# Phosphorus diffusion in Si:C: response to point-defect perturbation

## Question

A uniform Si:C model layer contains phosphorus. At equilibrium, the interstitial mechanism carries the fraction $f=$ 0.95 of the phosphorus diffusivity $D^*$, and the vacancy mechanism carries the rest. Define

$$S_I=\frac{C_I}{C_I^*},\qquad S_V=\frac{C_V}{C_V^*},$$

where $C_I$ and $C_V$ are the concentrations of self-interstitials and vacancies, and the star marks equilibrium at the same temperature. The following premises hold:

- Each mechanism's contribution is proportional to the concentration of its defect, so $D/D^*=fS_I+(1-f)S_V$.
- Local recombination equilibrium gives $S_IS_V=1$.
- Carbon acts on diffusion through the defect concentrations alone, and more carbon lowers $S_I$.

The baseline layer has an assumed $S_I=$ 0.5. Predict the sign and then the size of the change in $D/D^*$ when one condition is altered and the others stay at baseline:

1. More carbon lowers $S_I$ to an assumed 0.25.
2. Still more carbon lowers $S_I$ to an assumed 0.05.
3. Phosphorus is replaced by a model dopant with an assumed $f=$ 0.9.
4. Vacancy sinks hold $S_V=1$, replacing the condition $S_IS_V=1$.
5. Phosphorus is replaced by a model dopant with an assumed $f=$ 0.3.

For a replaced dopant, $D^*$ is that dopant's own equilibrium diffusivity.

## Solution

### The governing result

Write $x=S_I$ and $r=D/D^*$. Recombination equilibrium gives $S_V=1/x$, hence

$$r(x)=fx+\frac{1-f}{x},\qquad x>0,\quad 0<f<1.$$

Completing the square gives

$$r(x)-2\sqrt{f(1-f)}=\left(\sqrt{fx}-\sqrt{\frac{1-f}{x}}\right)^2\ge 0 .$$

The square vanishes when $fx=(1-f)/x$. The minimum is therefore

$$x_m=\sqrt{\frac{1-f}{f}},\qquad r_m=2\sqrt{f(1-f)} .$$

At this point the two mechanisms contribute equally. Interstitial depletion means $0<x\le 1$, and this interval contains $x_m$ when $f\ge 1/2$.

For phosphorus, $x_m=$ 0.229 and $r_m=$ 0.436. Under the stated premises, depletion can thus reduce the diffusivity by at most a factor of 2.29. The baseline has $r=$ 0.575, which lies above this floor.

Two further relations settle the signs. For a change from $x_0$ to $x_1$ at fixed $f$,

$$r(x_1)-r(x_0)=(x_1-x_0)\left(f-\frac{1-f}{x_0x_1}\right).$$

When $x_1<x_0$, the ratio falls if $x_0x_1>x_m^2$ and rises if $x_0x_1<x_m^2$. Comparison with equilibrium follows from

$$r(x)-1=\frac{(x-1)\,[\,fx-(1-f)\,]}{x}.$$

Thus $r=1$ at $x=1$ and again at $x=(1-f)/f=x_m^2$. For phosphorus the second point is $x=$ 0.0526.

### 1. More carbon

**Reasoning.** The new $S_I$ still exceeds $x_m$. The whole change takes place on the side of the minimum where depletion lowers $r$, so diffusion slows. The floor $r_m$ limits the gain.

**Calculation.** The interstitial term becomes 0.237 and the vacancy term becomes 0.200. Their sum is $r=$ 0.438, a fall of 0.138 from baseline.

### 2. Still more carbon

**Reasoning.** The new $S_I$ lies below $x_m$, so the path crosses the minimum. The product $x_0x_1=$ 0.0250 is smaller than $x_m^2$, so the net change is a rise. The new $S_I$ is also smaller than $x_m^2$ itself, so $r$ exceeds 1: phosphorus diffuses faster than at defect equilibrium.

**Calculation.** The interstitial term is 0.0475, but the vacancy term has grown to 1. Hence $r=$ 1.048, a rise of 0.472 from baseline.

Still more carbon takes phosphorus across the minimum of $r$, as the plot of $r$ and its two terms against $S_I$ shows for fixed $f=$ 0.95 and $S_IS_V=1$. From the baseline to the first carbon addition, $r$ falls with the interstitial term. The minimum lies where the two terms cross, and beyond it the growing vacancy term lifts $r$ above its baseline value.

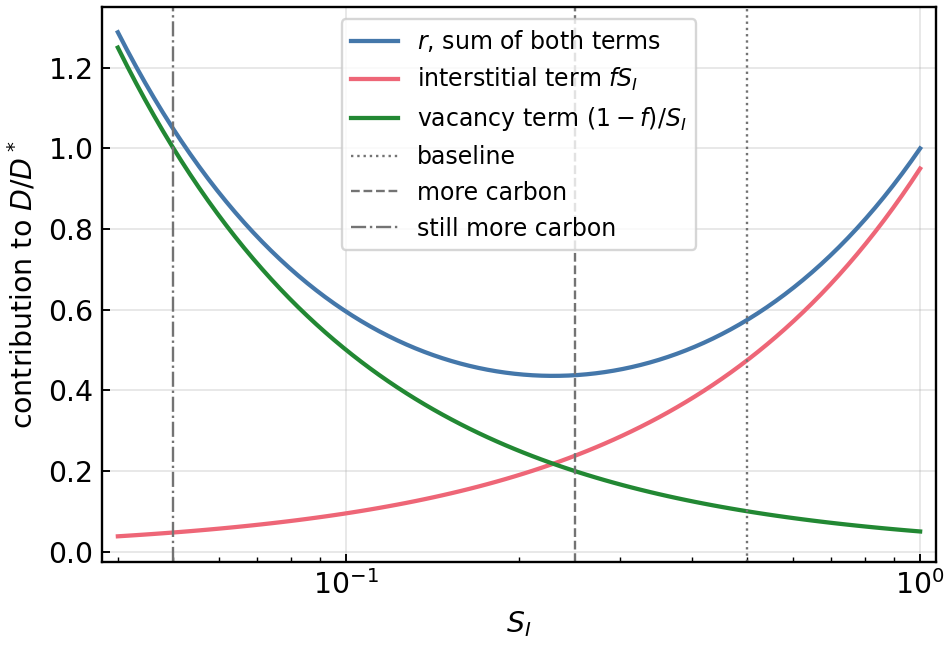

### 3. A smaller interstitial fraction

**Reasoning.** At baseline $S_I<1$ and $S_V>1$. Lowering $f$ transfers weight from the depleted defect to the enriched one, so $r$ rises.

**Calculation.** At fixed $x$, $r$ is linear in $f$:

$$\Delta r=\Delta f\left(x-\frac1x\right).$$

Both factors are negative. The rise is 0.0750, which gives $r=$ 0.650. The floor also rises, from 0.436 to 0.600, because $f(1-f)$ increases as $f$ decreases towards $1/2$.

### 4. Vacancies held at equilibrium

**Reasoning.** The baseline value $S_V=1/x$ exceeds 1. Setting $S_V=1$ lowers the vacancy term and leaves the interstitial term unchanged, so $r$ falls.

**Calculation.** The ratio is now

$$r_{\rm sink}(x)=fx+(1-f),\qquad \Delta r=-(1-f)\left(\frac1x-1\right).$$

The result is $r=$ 0.525, a fall of 0.0500.

The earlier floor no longer applies, because its premise $S_IS_V=1$ has been removed. The new function increases with $x$ and has no minimum on $x>0$; it approaches $1-f=$ 0.0500 as $x\to0$. With the sinks present and $S_I=$ 0.25, the ratio would be 0.287, below the phosphorus floor of 0.436 found with recombination equilibrium.

### 5. A dopant with a dominant vacancy mechanism

**Reasoning.** Here $f<1/2$, so $x_m>1$: the minimum lies on the side of interstitial enrichment. For $x<1$, both $x-1$ and $fx-(1-f)$ are negative, which makes $r-1$ positive. Interstitial depletion therefore accelerates this dopant.

**Calculation.** The minimum would require $S_I=$ 1.53. At the baseline $S_I$, the terms are 0.150 and 1.40, so $r=$ 1.55. This is a rise of 0.975 from the phosphorus baseline. Within $0<S_I\le1$, the smallest ratio for this dopant is 1, reached at $S_I=1$.

### Summary of answers

| Change | Sign of $\Delta r$ | New $D/D^*$ | New ratio / baseline ratio |
|---|---:|---:|---:|
| 1. More carbon | − | 0.438 | 0.761 |
| 2. Still more carbon | + | 1.048 | 1.82 |
| 3. Smaller $f$, still above $1/2$ | + | 0.650 | 1.13 |
| 4. Vacancies held at equilibrium | − | 0.525 | 0.913 |
| 5. $f$ below $1/2$ | + | 1.55 | 2.70 |

The numerical responses belong to the model defined by the stated premises and assumed defect ratios. For phosphorus under recombination equilibrium, carbon-induced depletion suppresses diffusion most strongly at $S_I=\sqrt{(1-f)/f}$; depletion beyond that point raises the diffusivity again.